Largest solder volume before neighbouring joints touch

Problem

Two molten Sn–Bi joints connect a package to a substrate. Each joint holds a liquid volume V and spans two circular pads of radius a, one on each part. Neighbouring pad centres are a pitch p apart, with p > 2a.

(a) Describe each joint by a single bulge mode, and find its volume and free area in closed form.
(b) Find the equilibrium shape when no load acts, and show that it is stable within the model.
(c) Find the volume V* at which the two joints first touch.
(d) Evaluate the results for p = 0.5 mm. Take an assumed pad radius a = 0.15 mm, and represent the molten solder by a model liquid with an assumed surface tension γ = 0.4 N/m.
(e) Solve the problem for joints of arbitrary shape, and compare with the one-mode model.
(f) Show that more solder than V* gives a bridge.

Premises and conventions

1. Package and substrate are rigid, flat, parallel plates with the same pad pattern. The pad faces lie in the plate surfaces. The distance h between the plates, called the standoff, is free to adjust, and so is the lateral position of the upper plate.

2. The solder is an incompressible liquid of uniform surface tension γ, and all volumes are liquid volumes. It lies between the plates, covers its pads completely, is pinned at their rims and meets the plates nowhere else.

3. The joints are unloaded: no external force acts on the upper plate, and gravity is left out for both package and solder. The wetted pad area is constant, so the energy to be minimised is γ times the area of the free liquid surface.

4. Liquid surfaces that meet coalesce. A liquid connection between two joints is called a bridge.

The coordinate z runs along the axis of a joint and is measured from the midplane between the plates. The pads lie at z = ±c, with c = h/2. The radius of the joint at height z is r(z), and r′ means dr/dz. The section at z = 0 is the equator. The symbol A denotes the free area of one joint.

Solution

(a) The one-mode model

Take two joints, the smallest number that can touch, with their upper and lower pads coaxial. Expand the squared radius in one basis function, c² − z², which vanishes at both pads:

r(z)² = a² + k(c² − z²), with k > 0.   (1)

The pinning condition r(±c) = a then holds for every amplitude k. Equation (1) describes a spheroid cut off by the two plates. It is elongated along the axis for k < 1, spherical for k = 1 and flattened for k > 1. The widest section is the equator, whose radius rₑ obeys

rₑ² = a² + kc².   (2)

The volume is the integral of the cross-section πr² from −c to c:

V = 2πa²c + (4π/3)kc³.   (3)

Eliminating k between (2) and (3) gives a second form,

V = (πh/3)(2rₑ² + a²).   (4)

The free area is the integral of 2πr√(1 + r′²). Differentiating (1) gives rr′ = −kz, so that r²(1 + r′²) = r² + k²z². With the abbreviation q = k(k − 1),

A = 2π ∫ √(a² + kc² + qz²) dz, from z = −c to c.   (5)

The integral takes three forms, according to the sign of q:

for k > 1: A = 2π[c√(a² + k²c²) + (rₑ²/√q) arsinh(c√q/rₑ)],   (6a)

for k = 1: A = 4πc√(a² + c²),   (6b)

for k < 1: A = 2π[c√(a² + k²c²) + (rₑ²/√(−q)) arcsin(c√(−q)/rₑ)].   (6c)

Here rₑ² + qc² = a² + k²c² has been used. This quantity is positive, so the argument of the arcsine is less than 1.

At fixed volume, (3) ties the amplitude to the standoff:

k = 6(V − πa²h)/(πh³).   (7)

The two joints share V and h, and hence k. The whole model therefore has one degree of freedom, the standoff, and its energy is E = 2γA.

(b) Equilibrium and stability

To make A stationary at fixed V, introduce a Lagrange multiplier λ and require both partial derivatives of L = A − λV to vanish. Try k = 1. Then q = 0, and the square root in (5) has the constant value

R = √(a² + c²),

which is the radius of the sphere r² + z² = R².

The derivative of the radicand in (5) with respect to k is c² + (2k − 1)z², which equals c² + z² at k = 1. Hence

∂A/∂k = (π/R) ∫ (c² + z²) dz = 8πc³/(3R), and ∂V/∂k = 4πc³/3.

The derivatives with respect to c are taken at fixed k = 1, so they follow from (6b) and (3):

∂A/∂c = 4π(a² + 2c²)/R, and ∂V/∂c = 2π(a² + 2c²).

In both pairs the ratio of the area derivative to the volume derivative is 2/R. One multiplier, λ = 2/R, therefore satisfies both conditions, and the sphere is an equilibrium of the model. The excess pressure in the liquid is

Δp = γλ = 2γ/R,

in agreement with the Young–Laplace law for a sphere.

The equilibrium joint is a spherical zone, the part of a ball that lies between the plates. Written as functions of R, its volume and free area are

Vₛ(R) = (2π/3)√(R² − a²)(2R² + a²), and Aₛ(R) = 4πR√(R² − a²).   (8)

The volume Vₛ rises strictly from zero at R = a and grows without bound, so each V belongs to one value of R. The derivatives with respect to c also give

dAₛ/dVₛ = 2/R.   (9)

Stability is decided by the second derivative of A along the line of constant volume. On that line A and L differ by a constant. With λ held at 2/R, the second derivatives of L at k = 1 are

∂²L/∂k² = 2π ∫ [z²/R − (c² + z²)²/(4R³)] dz = 4πc³(5a² − 2c²)/(15R³),

∂²L/∂k∂c = −8πc⁴/(3R³),

∂²L/∂c² = −4πc(a² + 2c²)/R³.

The line of constant volume has the slope

s = dk/dc = −(∂V/∂c)/(∂V/∂k) = −3(a² + 2c²)/(2c³).

The term containing d²k/dc² is multiplied by ∂L/∂k, which vanishes. What remains is

d²A/dc² = ∂²L/∂c² + 2s ∂²L/∂k∂c + s² ∂²L/∂k².

The first two terms add up to +4πc(a² + 2c²)/R³. Adding the third gives

d²A/dc² = π(a² + 2c²)(15a⁴ + 24a²c² + 8c⁴)/(5R³c³).   (10)

Every factor is positive, so the sphere is a stable equilibrium of the model for all a and c. Since h = 2c, the axial stiffness of one model joint is K = (γ/4) d²A/dc².

(c) First contact

The two axes are a distance p apart. At height z the clearance between the two surfaces is p − 2r(z), which is least at the equators. With k = 1 the equatorial radius is R, and the gap is

g = p − 2R = p − √(4a² + h²).   (11)

As solder is added, R grows and the gap shrinks. It closes at R = p/2, where the standoff is

h* = √(p² − 4a²).   (12)

Put rₑ = p/2 in (4). A one-mode joint of standoff h then reaches its neighbour at the volume (πh/6)(p² + 2a²). The unloaded joint selects the standoff (12), and so

V* = (π/6) √(p² − 4a²) (p² + 2a²).   (13)

The factor p² + 2a² thus comes from the contact condition, and the square root from the equilibrium condition. The surface tension multiplies the whole energy and drops out of the shape. Under the premises, the composition of the Sn–Bi liquid therefore does not affect V*.

The gap at a smaller volume also has a closed form. For k = 1, equation (3) is the cubic

h³ + 6a²h = (6/π)V.

Substitute h = 2√2 a sinh u and use sinh 3u = 4 sinh³u + 3 sinh u. The left side becomes 4√2 a³ sinh 3u, so

h = 2√2 a sinh[(1/3) arsinh(V/V₀)], with V₀ = (2√2/3)πa³.   (14)

Equations (14) and (11) give the gap for any V below V*. Conversely, a prescribed gap g with 0 ≤ g < p − 2a requires 2R = p − g. The largest volume that leaves this gap is (13) with p replaced by p − g.

The dependence on pad size follows by differentiating (13) at fixed pitch:

dV*/da = −4πa³/√(p² − 4a²).   (15)

The derivative is negative, so larger pads allow less solder. With ξ = 2a/p, the ratio of V* to the volume of a ball of diameter p is

V*/(πp³/6) = √(1 − ξ²)(1 + ξ²/2) = √(1 − 3ξ⁴/4 − ξ⁶/4).   (16)

As a → 0 the ratio tends to 1, the case of two complete balls in contact. As 2a → p it tends to zero, because the pads themselves then touch.

(d) Numbers

The following values belong to the model with the assumed pad radius and surface tension. At first contact,

standoff: h* = 0.400 mm,
volume per joint: V* = 0.0618 mm³,
free area per joint: A* = πph* = 0.628 mm²,
excess pressure: Δp = 4γ/p = 3200 Pa,
one-mode stiffness per joint: K = 2.16 N/m.

Here ξ = 0.60, and by (16) the volume V* is 0.944 times that of a ball whose diameter equals the pitch. A free ball of volume V* has the diameter 0.490 mm.

Table 1 follows one joint of volume V*, taken without its neighbour, through a range of imposed standoffs. The amplitude comes from (7), the equatorial diameter from (2) and the area from (6a) to (6c).

Table 1. One-mode joint at the fixed volume V*

h (mm)    k    2rₑ (mm)    A (mm²)
0.320    2.283    0.569    0.6509
0.360    1.487    0.532    0.6332
0.400    1.000    0.500    0.6283
0.440    0.688    0.472    0.6322
0.480    0.481    0.448    0.6420

The area is least in the middle row, where k = 1 and the equatorial diameter equals the pitch. In the two compressed rows the diameter exceeds the pitch. A model joint held at such a standoff reaches its neighbour at a volume below V*, so the absence of load is a condition of (13).

Table 2 lists unloaded joints, each made from a liquid ball of diameter D, so that V = πD³/6. The standoff comes from (14) and the gap from (11).

Table 2. Unloaded joints at increasing volume

D (mm)    V (mm³)    h (mm)    g (mm)
0.300    0.0141    0.166    0.157
0.380    0.0287    0.266    0.099
0.450    0.0477    0.352    0.038
0.490    0.0618    0.400    0

If a gap of 0.1 mm is required, the largest volume is 0.0284 mm³, which is 46.0 % of V*. At the same pitch, assumed pad radii of 0.10 mm and 0.20 mm give V* = 0.0648 mm³ and 0.0518 mm³. These lie above and below the value for a = 0.15 mm, as (15) requires.

A long plateau marks the curve of V* against the pad radius, drawn from (13) at p = 0.5 mm: small pads allow almost the volume of a ball of diameter p, because the first correction in (16) is of order ξ⁴. The assumed radius a = 0.15 mm lies just past this plateau, and beyond it V* falls ever more steeply to zero at 2a = p. The lower curve is the largest volume that leaves a gap g = 0.1 mm; it has the same shape but reaches zero already at a = 0.20 mm.

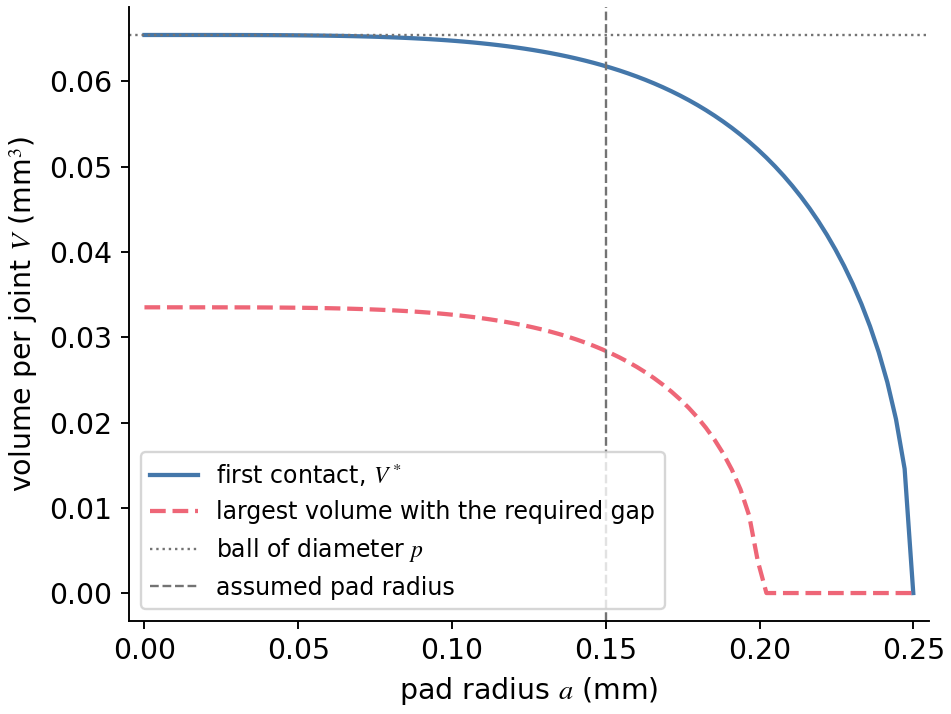

(e) Arbitrary shapes, and comparison with the model

Now drop the form (1), the axial symmetry and the alignment of the pads. The general statement is this: among all joints of volume V that satisfy premises 1 and 2, the spherical zone on coaxial pads has the least free area.

To prove it, choose R such that Vₛ(R) = V, and set c = √(R² − a²). The ball of radius R consists of the spherical zone and two caps. Each cap has base radius a, height R − c and curved area 2πR(R − c). The volumes of the zone and the two caps add up to 4πR³/3.

Take any competing joint of volume V and free area A, with any standoff and any lateral offset. As a geometrical construction, attach one of the two caps to the back of each pad, pointing away from the liquid. The bases fit the pads. The caps lie outside the space between the plates, so they overlap neither the liquid nor each other. The resulting body has the volume 4πR³/3 and the surface area A + 4πR(R − c).

The isoperimetric inequality states that a body has at least the surface area of the ball of equal volume, with equality if and only if the body is that ball. Therefore

A + 4πR(R − c) ≥ 4πR²,

which is

A ≥ 4πRc = Aₛ(R).   (17)

In the case of equality the body is a ball of radius R, and both caps are parts of its surface. Its centre then lies on the axis of each pad, at the distance c from it. The pads are coaxial, the standoff is 2c and the joint is the spherical zone. This proves the statement. Any lateral offset makes (17) a strict inequality, so the aligned position of the package is the position of least energy.

Next take N joints of equal volume under one plate, with nearest neighbours a distance p apart. Inequality (17) holds for each joint, so the energy of N separate joints is at least NγAₛ(R). All of them reach their bounds together, at the common standoff 2c and zero offset, provided that the zones do not meet. The centres of the spheres lie in one plane, so this proviso is 2R < p. Nearest neighbours first touch, at their equators, when

V = Vₛ(p/2) = (2π/3) · (1/2)√(p² − 4a²) · (p²/2 + a²) = (π/6) √(p² − 4a²) (p² + 2a²).

A force balance confirms that this state carries no load. The excess pressure pushes on the upper pad with the force Δp πa² = 2πγa²/R. Surface tension pulls along the rim, of length 2πa, in the direction of the meridian. On the sphere r√(1 + r′²) = R, so the axial direction cosine of the meridian at the rim is a/R. The axial pull is 2πaγ · a/R, which cancels the push. At first contact in part (d), each of the two forces is 0.226 mN.

The general volume is identical to (13), and the general standoff is identical to (12). The one-mode model is exact for these quantities because the squared radius of a sphere is a quadratic function of z. The minimising shape is thus the member k = 1 of the family (1), and adding further modes cannot lower the area below (17). The same inequality shows that the local minimum found in (b) is the global minimum of the model. At an imposed standoff with k ≠ 1, the model supplies one admissible shape, so the areas in the other rows of Table 1 are upper bounds on the least area at those standoffs.

(f) More solder than V*

For V > V*, equation (8) gives R > p/2. The two equilibrium zones would then overlap, and by premise 4 they join. It remains to show that joining lowers the energy, even in comparison with joints that deform to avoid each other. By (17), any two separate joints have a total area of at least 2Aₛ(R). It is enough to find one bridged shape of the same volume with less area.

Take two spherical zones of radius ρ = p/2 + δ on the given pads, with 0 < δ < p/2, and form their union. The spheres intersect in a circle of radius √(ρ² − p²/4), in the plane midway between the axes. Because a < p/2, this radius is less than the half standoff √(ρ² − a²), so the lens-shaped overlap lies between the plates. The lens consists of two caps, each of height δ and curved area 2πρδ. Its volume is

W = (2π/3)δ²(3ρ − δ).

The union holds a volume V per joint and has a total free area B, where

V = Vₛ(ρ) − W/2, and B = 2Aₛ(ρ) − 4πρδ.   (18)

Let R again be the radius with Vₛ(R) = V. The union contains the two touching zones of radius p/2 drawn about the same centres, so V > V*. The first of equations (18) gives V < Vₛ(ρ). Hence p/2 < R < ρ.

Between R and ρ the slope (9) is less than 4/p. Since W < 2πρδ², it follows that

2Aₛ(ρ) − 2Aₛ(R) < (4/p)W < 8πρδ²/p.

Combining this with the second of equations (18) gives

2Aₛ(R) − B > 4πρδ(1 − 2δ/p) > 0.   (19)

The bridged shape has less area than any pair of separate joints of the same volume. As δ runs from 0 to p/2, the volume per joint in (18) rises continuously from V*; for the pads of part (d) it reaches 7.12 V*. Throughout this range, however small the excess over V*, the state of least energy cannot consist of two separate joints.

For example, take δ = 0.01 mm. Then V = 0.0701 mm³, which is 13.4 % above V*. The bridged shape has the area B = 1.355 mm², while two separate joints need at least 1.386 mm². The difference is 0.03143 mm², above the bound of 0.03137 mm² given by (19). The bridged shape lies lower in energy than any separate pair by at least 12.6 nJ.

Answer

Under premises 1 to 4, unloaded joints on equal pads of radius a at pitch p are spherical zones. They first touch at their equators when each holds

V* = (π/6) √(p² − 4a²) (p² + 2a²),

and more solder per joint gives a bridge. The one-mode model and the treatment of arbitrary shapes give the same V*. For p = 0.5 mm and the assumed a = 0.15 mm, the limit is 0.0618 mm³ per joint, at a standoff of 0.400 mm.